# Reading a shell cutoff

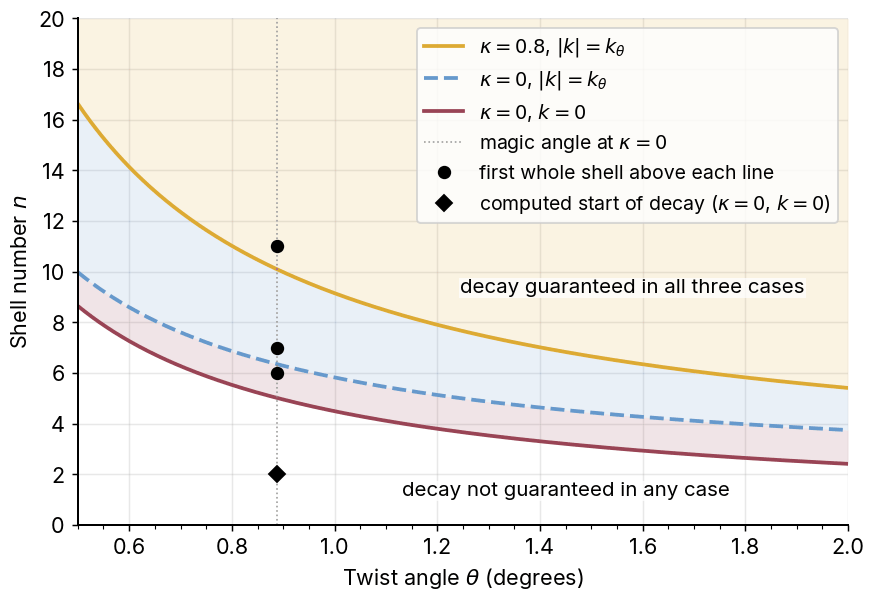

In a continuum model of twisted bilayer graphene, plane waves are grouped in shells $n$ around one layer's Dirac point. Each curve shows where a bound begins to guarantee that near-zero-energy states decay outward. Read to about 0.1 shell:

| $\theta$ | Dark red | Dashed blue | Yellow |
|---|---:|---:|---:|
| 0.5° | 8.6 | 10.0 | 16.6 |
| 1.0° | 4.5 | 5.8 | 9.1 |
| 2.0° | 2.4 | 3.7 | 5.4 |

**Angle.** Dark red falls by 4.1, then 2.1. The drop halves when the angle doubles, as for $1/\theta$ plus a constant.

**Momentum.** Dashed blue moves the crystal momentum $k$ from the Dirac point to distance $k_\theta$, the separation of the two layers' Dirac points. This costs about 1.3 shells at every angle, since the bound credits each shell with $\tfrac34k_\theta$ of distance.

**Tunnelling.** Yellow adds same-sublattice tunnelling, $\kappa=0.8$ times the opposite-sublattice kind. Its first drop is $7.5/4.2\approx1.8$ times the dashed one: $1+\kappa$. Momentum shifts the curve; tunnelling stretches it.

**Guarantee.** On the dotted line, count the shells from the diamond up to the lowest dot. That is the bound's caution: decay has already begun at the diamond.